# The Kubo identity and the canonical correlation function

## Premises and conventions

- **P1.** The system has a time-independent Hermitian Hamiltonian $H$ on a Hilbert space of finite dimension, with orthonormal eigenstates $|n\rangle$ and energies $E_n$. Sums over states are then finite, traces are cyclic, and $e^{sH}$ is defined and differentiable for every complex $s$.
- **P2.** The unperturbed state is canonical: $\rho=e^{-\beta H}/Z$, with $Z=\mathrm{Tr}\,e^{-\beta H}$, $\beta=1/k_BT$ and $0<T<\infty$. The populations $p_n=e^{-\beta E_n}/Z$ are positive, and $\langle X\rangle=\mathrm{Tr}(\rho X)$.
- **P3.** A real, piecewise continuous force $f(t)$, zero before a time $t_0$, changes the Hamiltonian to $H-f(t)A$, and the quantity $B$ is observed. Both $A$ and $B$ are Hermitian and depend neither on time nor on $f$. The evolution is unitary, with no heat bath acting during it.
- **P4.** A response is the term of first order in $f$.

For real or complex $t$, operators evolve with the unperturbed Hamiltonian:

$$X(t)=e^{iHt/\hbar}Xe^{-iHt/\hbar},\qquad \dot X=\frac{i}{\hbar}[H,X].$$

The fluctuations are $a=A-\langle A\rangle$ and $b=B-\langle B\rangle$. Matrix elements are written $X_{mn}=\langle m|X|n\rangle$, and the transition frequencies are $\omega_{mn}=(E_m-E_n)/\hbar$. The Fourier transform is $\tilde g(\omega)=\int_{-\infty}^{\infty}g(t)\,e^{i\omega t}\,dt$, so that $e^{-i\omega_0t}$ goes over into $2\pi\delta(\omega-\omega_0)$. Spectra are understood as distributions.

Since $\rho$ commutes with $e^{iHs/\hbar}$ and the trace is cyclic, averages are stationary, for complex times as well as real ones:

$$\langle X(s)\rangle=\langle X\rangle,\qquad \langle X(t'+s)\,Y(t+s)\rangle=\langle X(t')\,Y(t)\rangle. \tag{1}$$

## Margin comments

### 1. At the response function: how a commutator with $\rho$ enters

Write the perturbed state in the Schrödinger picture as $\rho+\rho_1$, with $\rho_1$ of first order in $f$. In the von Neumann equation the term of order zero, $[H,\rho]$, vanishes, and $f[A,\rho_1]$ is of second order. The first-order terms obey

$$i\hbar\,\frac{d\rho_1}{dt}=[H,\rho_1]-f(t)\,[A,\rho].$$

The solution that vanishes at $t_0$ is

$$\rho_1=\frac{i}{\hbar}\int_{t_0}^{t}ds\,f(s)\,e^{-iH(t-s)/\hbar}\,[A,\rho]\,e^{iH(t-s)/\hbar}.$$

On differentiation, the upper limit supplies the driving term and the exponentials supply $[H,\rho_1]$. Now multiply by $B$, take the trace, and move the exponentials cyclically onto $B$. With $\langle B\rangle_t$ the mean in the perturbed state,

$$\langle B\rangle_t-\langle B\rangle=\int_{t_0}^{t}\phi_{BA}(t-s)\,f(s)\,ds, \tag{2}$$

$$\phi_{BA}(t)=\frac{i}{\hbar}\,\mathrm{Tr}\big([A,\rho]\,B(t)\big)=\frac{i}{\hbar}\,\langle[B(t),A]\rangle. \tag{3}$$

Equation (3) defines $\phi_{BA}$ for both signs of $t$; causality resides in the upper limit of (2). Constants drop out of the last commutator, so $A$ and $B$ may be replaced by $a$ and $b$ in (3).

### 2. At the identity: where the integral comes from

To evaluate $[A,\rho]$, introduce a real parameter $\lambda$ with the dimension of an inverse energy. Setting $t=-i\hbar\lambda$ in the definition of $A(t)$ gives

$$A(-i\hbar\lambda)=e^{\lambda H}Ae^{-\lambda H}.$$

The product rule, with $H$ commuting with its own exponential, gives

$$\frac{d}{d\lambda}\,e^{\lambda H}Ae^{-\lambda H}=e^{\lambda H}[H,A]\,e^{-\lambda H}.$$

Integrated from $0$ to $\beta$, the left side becomes $e^{\beta H}Ae^{-\beta H}-A$. Multiplication from the left by $e^{-\beta H}$ turns this into $Ae^{-\beta H}-e^{-\beta H}A$. The result is the **Kubo identity**,

$$[A,e^{-\beta H}]=e^{-\beta H}\int_0^\beta e^{\lambda H}[H,A]\,e^{-\lambda H}\,d\lambda. \tag{4}$$

Its proof used P1 and no expansion in $f$, $\beta$ or $\hbar$. Dividing by $Z$ and inserting $[H,A]=-i\hbar\dot A$ gives

$$[A,\rho]=-i\hbar\,\rho\int_0^\beta\dot A(-i\hbar\lambda)\,d\lambda. \tag{5}$$

### 3. At the minus sign: moving the time derivative

Insert (5), written for $a$, into the first form of (3). The prefactors combine to $(i/\hbar)(-i\hbar)=1$, which leaves

$$\phi_{BA}(t)=\int_0^\beta\langle\dot a(-i\hbar\lambda)\,b(t)\rangle\,d\lambda. \tag{6}$$

Define the **canonical correlation function** as an average over imaginary time:

$$K_{BA}(t)=\frac1\beta\int_0^\beta\langle a(-i\hbar\lambda)\,b(t)\rangle\,d\lambda. \tag{7}$$

In (6) the derivative acts on $a$, whereas the argument $t$ of (7) belongs to $b$. Stationarity connects the two. By (1), $\langle a(s-i\hbar\lambda)\,b(t+s)\rangle$ does not depend on $s$, and its derivative at $s=0$ reads

$$\langle\dot a(-i\hbar\lambda)\,b(t)\rangle+\langle a(-i\hbar\lambda)\,\dot b(t)\rangle=0.$$

Moving the derivative thus costs one sign, and (6) becomes

$$\boxed{\phi_{BA}(t)=-\beta\,\frac{d}{dt}K_{BA}(t).} \tag{8}$$

With $A$ and $B$ in place of $a$ and $b$, the function (7) would change by the constant $\langle A\rangle\langle B\rangle$. Equation (8) is insensitive to that constant; comment 8 shows why the means are subtracted.

### 4. At the average over $\lambda$: what it does to the populations

Take the trace in (7) over the states $|m\rangle$ and insert a complete set $|n\rangle$ between the two operators. The first contributes $a_{mn}e^{\lambda(E_m-E_n)}$ and the second $b_{nm}e^{-i\omega_{mn}t}$, so

$$K_{BA}(t)=\sum_{m,n}w_{mn}\,b_{nm}a_{mn}\,e^{-i\omega_{mn}t}. \tag{9}$$

With $u=\lambda/\beta$ and $e^{\beta(E_m-E_n)}=p_n/p_m$, the weights are

$$w_{mn}=\frac{p_m}{\beta}\int_0^\beta e^{\lambda(E_m-E_n)}\,d\lambda=\int_0^1p_m^{\,1-u}\,p_n^{\,u}\,du. \tag{10}$$

The integrand is positive, so $w_{mn}>0$. The substitution $u\to1-u$ exchanges the two populations, so $w_{mn}=w_{nm}$. For $E_m\ne E_n$ the integral is

$$w_{mn}=\frac{p_n-p_m}{\beta(E_m-E_n)}=p_n\,\frac{1-e^{-\beta\hbar\omega_{mn}}}{\beta\hbar\omega_{mn}}. \tag{11}$$

For $E_m=E_n$ the integrand of (10) is constant and $w_{mn}=p_n$, which is also the limit of (11). Diagonal elements and degenerate pairs are therefore covered by the same formula.

### 5. At "real and even": which symmetry is used

Complex conjugation of (9) replaces $b_{nm}a_{mn}$ by $b_{mn}a_{nm}$, because $a$ and $b$ are Hermitian, and reverses the sign of the exponent. Renaming $m\leftrightarrow n$ restores the original sum, because $w_{mn}$ is symmetric and $\omega_{nm}=-\omega_{mn}$. The same renaming, applied to $K_{AB}(-t)$, also returns (9). Hence

$$K_{BA}(t)^*=K_{BA}(t)=K_{AB}(-t). \tag{12}$$

No invariance under time reversal was assumed, so (12) holds also when $H$ contains a static magnetic field. For $B=A$ the sine terms cancel in pairs:

$$K_{AA}(t)=\sum_{m,n}w_{mn}\,|a_{mn}|^2\cos\omega_{mn}t. \tag{13}$$

Thus $K_{AA}$ is real and even, and since no coefficient is negative, $|K_{AA}(t)|\le K_{AA}(0)$. By (8), $\phi_{AA}$ is real and odd.

### 6. At the spectrum: which operator order belongs to $S$

Define the ordinary correlation function with the operator at time $t$ on the left, and call its Fourier transform $S_{BA}(\omega)$:

$$C_{BA}(t)=\langle b(t)\,a\rangle=\sum_{m,n}p_n\,b_{nm}a_{mn}\,e^{-i\omega_{mn}t}, \tag{14}$$

$$S_{BA}(\omega)=2\pi\sum_{m,n}p_n\,b_{nm}a_{mn}\,\delta(\omega-\omega_{mn}).$$

A line at positive frequency then carries the population of the lower of its two levels. The sums (9) and (14) contain the same frequencies and matrix elements, with $w_{mn}$ in one and $p_n$ in the other. By (11) the ratio $w_{mn}/p_n$ is a function of $\omega_{mn}$ alone. Each delta function allows $\omega_{mn}$ to be replaced by $\omega$, after which the ratio comes out of the sum:

$$\boxed{\tilde K_{BA}(\omega)=\frac{1-e^{-\beta\hbar\omega}}{\beta\hbar\omega}\,S_{BA}(\omega).} \tag{15}$$

At $\omega=0$ the factor takes its limiting value 1. The opposite order, $\langle a\,b(t)\rangle$, carries $p_m$ in place of $p_n$, and its spectrum requires the factor $(e^{\beta\hbar\omega}-1)/\beta\hbar\omega$ instead.

Because $K_{AA}$ is even in time, $\tilde K_{AA}$ is even in frequency. Equating (15) at $\omega$ and at $-\omega$ gives the detailed-balance relation

$$S_{AA}(-\omega)=e^{-\beta\hbar\omega}S_{AA}(\omega). \tag{16}$$

### 7. At the fluctuation-dissipation theorem: the factor of one half

For a complex frequency $z$ with $\mathrm{Im}\,z>0$, define

$$\chi_{BA}(z)=\int_0^\infty\phi_{BA}(t)\,e^{izt}\,dt. \tag{17}$$

The integral converges because $\phi_{BA}$ is a finite sum of bounded oscillations. By (2), with $t_0\to-\infty$, the force $\mathrm{Re}(f_0e^{-izt})$ produces the response $\mathrm{Re}[\chi_{BA}(z)f_0e^{-izt}]$.

Take $B=A$ and $z=\omega+i\eta$. Since $\phi_{AA}$ is real and odd, the imaginary part of (17) can be written as half an integral over the whole time axis:

$$\mathrm{Im}\,\chi_{AA}=\int_0^\infty\phi_{AA}(t)\sin\omega t\;e^{-\eta t}dt=\frac1{2i}\int_{-\infty}^\infty\phi_{AA}(t)\,e^{i\omega t-\eta|t|}dt.$$

Its limit for $\eta\to0^+$ is $\chi''_{AA}(\omega)=\tilde\phi_{AA}(\omega)/2i$. A time derivative transforms into the factor $-i\omega$, so (8) gives $\tilde\phi_{AA}=i\beta\omega\tilde K_{AA}$. Together with (15), this is the fluctuation-dissipation theorem:

$$\chi''_{AA}(\omega)=\frac{\beta\omega}{2}\,\tilde K_{AA}(\omega)=\frac{1-e^{-\beta\hbar\omega}}{2\hbar}\,S_{AA}(\omega). \tag{18}$$

The factor $\omega$ removes any line of $\tilde K_{AA}$ at zero frequency. The weight of such a line therefore cannot be recovered from $\chi''_{AA}$.

### 8. At the isothermal susceptibility: why the means are subtracted

The isothermal susceptibility compares two equilibrium states at the same temperature. In place of the evolution in P3, take the canonical state of $H-fA$ for a constant $f$, denote its averages by $\langle\cdot\rangle_f$, and define $\chi^T_{BA}=\partial\langle B\rangle_f/\partial f$ at $f=0$.

To expand the exponential without assuming that $A$ commutes with $H$, set $U(\lambda)=e^{\lambda H}e^{-\lambda(H-fA)}$. Then $U(0)=1$ and $dU/d\lambda=fA(-i\hbar\lambda)\,U$. One iteration of this equation gives

$$e^{-\beta(H-fA)}=e^{-\beta H}\Big[1+f\int_0^\beta A(-i\hbar\lambda)\,d\lambda\Big]+O(f^2).$$

By (1), the trace of this expression is $Z(1+f\beta\langle A\rangle)+O(f^2)$. Dividing by the trace subtracts $\langle A\rangle$ under the integral, so the normalised state is, to first order,

$$\rho_f=\rho\Big[1+f\int_0^\beta a(-i\hbar\lambda)\,d\lambda\Big]. \tag{19}$$

The fluctuation $a$ appears because the partition function changes with $f$. Since $\langle a(-i\hbar\lambda)\rangle=0$, the first-order part of $\mathrm{Tr}(\rho_fB)$ is unchanged when $B$ is replaced by $b$. Comparison with (7) gives

$$\boxed{\chi^T_{BA}=\beta K_{BA}(t=0)=\beta\int_{-\infty}^\infty\frac{d\omega}{2\pi}\,\tilde K_{BA}(\omega).} \tag{20}$$

The argument zero is a time: $\chi^T$ measures the total weight of the spectrum.

If the system is prepared in $\rho_f$ and the force is removed at $t=0$, the later mean of $B$ is $\mathrm{Tr}[\rho_fB(t)]$. By (19) it exceeds $\langle B\rangle$ by $f\beta K_{BA}(t)$, so $\beta K_{BA}(t)$ is the relaxation function of this preparation.

### 9. At "fluctuation": $K_{AA}(0)$ against the variance

The inequality of the weighted arithmetic and geometric means gives $p_m^{1-u}p_n^u\le(1-u)p_m+up_n$. For $0<u<1$ it is strict unless $p_m=p_n$. Integration over $u$ in (10) yields $w_{mn}\le(p_m+p_n)/2$. The variance follows from (14) at $t=0$, symmetrised in the indexes:

$$\langle a^2\rangle=\sum_{m,n}\frac{p_m+p_n}{2}\,|a_{mn}|^2.$$

Term-by-term comparison with (13) gives

$$\chi^T_{AA}\le\beta\langle a^2\rangle. \tag{21}$$

Equality requires $a_{mn}=0$ for all pairs with $E_m\ne E_n$, which is the statement $[H,A]=0$. The formula $\chi^T_{AA}=\beta\langle a^2\rangle$ thus holds for a conserved $A$ and overestimates the susceptibility for any other.

### 10. At the static limit: the constant that the derivative loses

Insert (9) into (8) and use $\int_0^\infty e^{i(z-\omega_{mn})t}dt=i/(z-\omega_{mn})$ in (17):

$$\chi_{BA}(z)=\beta\sum_{m,n}w_{mn}\,b_{nm}a_{mn}\,\frac{\omega_{mn}}{\omega_{mn}-z}. \tag{22}$$

For $z=i\eta$ and $\eta\to0^+$, the last fraction tends to 1 if $E_m\ne E_n$, and it stays at 0 if $E_m=E_n$. The terms so omitted make up the constant part of (9), which is its long-time average:

$$\bar K_{BA}=\sum_{E_m=E_n}p_n\,b_{nm}a_{mn}.$$

The static susceptibility of the isolated system, defined as this limit of (22), is therefore

$$\chi^0_{BA}=\beta\,[K_{BA}(0)-\bar K_{BA}]=\chi^T_{BA}-\beta\bar K_{BA}. \tag{23}$$

The same quantity appears when a constant force is switched on at $t=0$. Equations (2) and (8) then give

$$\langle B\rangle_t-\langle B\rangle=f\beta\,[K_{BA}(0)-K_{BA}(t)], \tag{24}$$

whose time average is $f\chi^0_{BA}$. For $B=A$ no term of (13) at $t=0$ is negative, so under P1 to P4

$$0\le\chi^0_{AA}\le\chi^T_{AA}\le\beta\langle a^2\rangle. \tag{25}$$

The two susceptibilities coincide when $a$ has no matrix element between states of equal energy, diagonal elements included, and they differ otherwise.

## Numerical illustration: a spin-1/2 in a transverse field

### The model

Take a model defect in a gate oxide, in which one elementary charge $e$ is assumed to occupy either of two sites a distance $\ell$ apart. The sites are the eigenstates of the Pauli matrix $\sigma_z$. A tunnelling energy $\Delta$ acts on this pseudospin as a transverse field, and an energy difference $D$ between the sites as a longitudinal one:

$$H=-\tfrac12(\Delta\,\sigma_x+D\,\sigma_z),\qquad A=B=\mu\sigma_z,\qquad \mu=\tfrac12e\ell.$$

Here $A$ is the dipole moment, $f$ is the electric field at the defect along the line joining the sites, and $\chi$ is the polarisability of one defect. The indexes $AA$ are dropped from here on.

Set $E=\sqrt{\Delta^2+D^2}$, $\sin\theta=\Delta/E$, $\cos\theta=D/E$, $\Omega=E/\hbar$ and $x=\beta E/2$. The rotated Pauli matrices

$$\tau_z=\sigma_x\sin\theta+\sigma_z\cos\theta,\qquad \tau_x=\sigma_x\cos\theta-\sigma_z\sin\theta$$

give $H=-E\tau_z/2$ and $\sigma_z=\tau_z\cos\theta-\tau_x\sin\theta$. The lower and upper levels have the populations $p_\pm=(1\pm\tanh x)/2$. Hence $\langle\tau_z\rangle=\tanh x$, $\langle\tau_x\rangle=0$, and

$$a=\mu\,[(\tau_z-\tanh x)\cos\theta-\tau_x\sin\theta].$$

The diagonal elements of $a$ contribute $\bar K=\mu^2\cos^2\theta\,(1-\tanh^2x)$. Each of the two off-diagonal elements has the squared modulus $\mu^2\sin^2\theta$ and, by (11), the weight $\tanh x/2x$. Equations (13) and (14) become

$$K(t)=\mu^2\Big[\frac{\cos^2\theta}{\cosh^2x}+\sin^2\theta\,\frac{\tanh x}{x}\cos\Omega t\Big], \tag{26}$$

$$C(t)=\mu^2\Big[\frac{\cos^2\theta}{\cosh^2x}+\sin^2\theta\,\big(p_+e^{-i\Omega t}+p_-e^{i\Omega t}\big)\Big]. \tag{27}$$

### Two checks

Since $\langle a\,a(t)\rangle=C(t)^*$, the commutator (3) equals $-(2/\hbar)\,\mathrm{Im}\,C(t)$, and (27) gives

$$\phi(t)=\frac{2\mu^2}{\hbar}\sin^2\theta\,\tanh x\,\sin\Omega t.$$

Applying $-\beta\,d/dt$ to (26) gives the same function, because $\beta\Omega/x=2/\hbar$. This confirms (8).

A constant field replaces $D$ by $D_f=D+2\mu f$ and $E$ by $E_f=\sqrt{\Delta^2+D_f^2}$, so that $\langle A\rangle_f=\mu\,(D_f/E_f)\tanh(\beta E_f/2)$. Differentiating the two factors in turn at $f=0$ gives

$$\chi^T=\frac{2\mu^2}{E}\sin^2\theta\,\tanh x+\beta\mu^2\,\frac{\cos^2\theta}{\cosh^2x}.$$

This equals $\beta K(0)$ from (26) and confirms (20). The first term comes from the rotation of the eigenstates at fixed populations and is $\chi^0$. The second comes from the change of the populations and is $\beta\bar K$.

### Numbers

Assume the model parameters $\Delta=$ 0.4 meV, $D=$ 0.3 meV and $\ell=$ 0.1 nm, and take $T=$ 2 K. All results below are those of this model. The level spacing is $E=$ 0.500 meV, the dipole is $\mu=$ 2.40 debye, and $x=$ 1.45.

The table lists the coefficient of each delta function in the two spectra, in units of $2\pi\mu^2$. The last column is the product of the two before it, as (15) prescribes.

| Line | Weight in $S$ | Factor $(1-e^{-\beta\hbar\omega})/\beta\hbar\omega$ | Weight in $\tilde K$ |
|---|---|---|---|
| $\omega=-\Omega$ | 0.0333 | 5.93 | 0.198 |
| $\omega=0$ | 0.0711 | 1 | 0.0711 |
| $\omega=+\Omega$ | 0.607 | 0.326 | 0.198 |

The outer lines of $S$ stand in the ratio $e^{2x}=$ 18.2, in accordance with (16), while those of $\tilde K$ are equal. The weights in $S$ add up to $\langle a^2\rangle/\mu^2=$ 0.711, and those in $\tilde K$ to $K(0)/\mu^2=$ 0.466.

Expressed as polarisability volumes, that is, divided by $4\pi\varepsilon_0$ with $\varepsilon_0$ the vacuum permittivity, the three quantities in (25) are:

| Quantity | Polarisability volume in nm³ |
|---|---|
| Isolated defect, $\chi^0$ | 8.26 |
| Isothermal, $\chi^T=\beta K(0)$ | 9.74 |
| Variance bound, $\beta\langle a^2\rangle$ | 14.9 |

The transverse field makes $[H,A]$ nonzero, and the variance bound exceeds the isothermal polarisability by a factor of 1.52. After a field step, (24) and (26) give the isolated defect the induced dipole $f\chi^0(1-\cos\Omega t)$, with a period of 8.27 ps. Its time average reaches 84.8 % of the isothermal value $f\chi^T$. The remaining 15.2 % is the share of the zero-frequency line in the canonical correlation.

The inequalities (25) hold at every temperature, as the plot of the three polarisability volumes against $T$ shows for fixed $\Delta=$ 0.4 meV, $D=$ 0.3 meV and $\ell=$ 0.1 nm. Well below $E/k_B=$ 5.80 K the zero-frequency line loses its weight, so $\chi^T$ and $\chi^0$ merge at a volume of 9.22 nm³, while the variance bound grows as $1/T$ on cooling. Well above that temperature $\chi^T$ approaches the variance bound, and the isolated defect reaches only the fraction $\sin^2\theta=$ 0.64 of it.

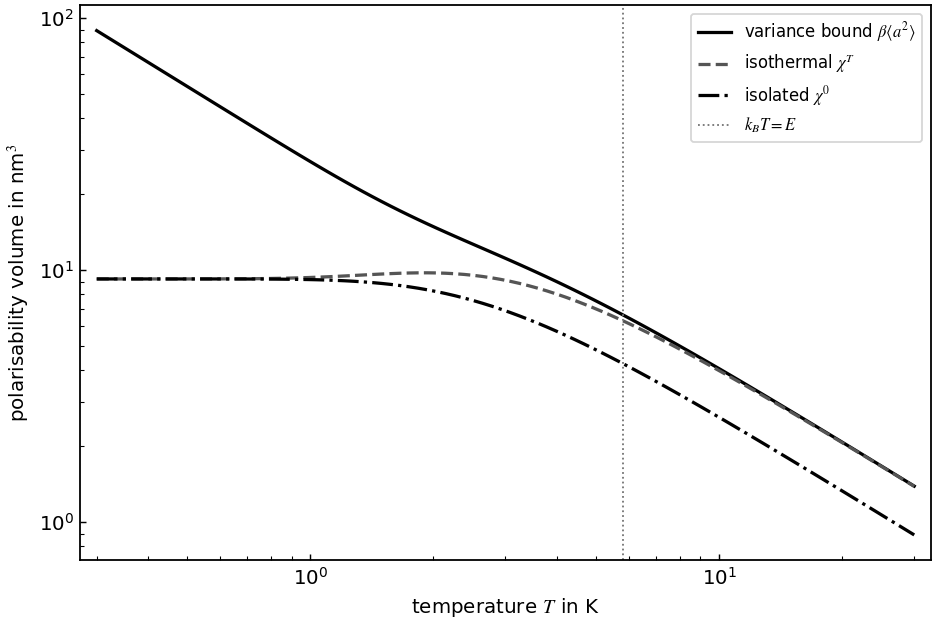

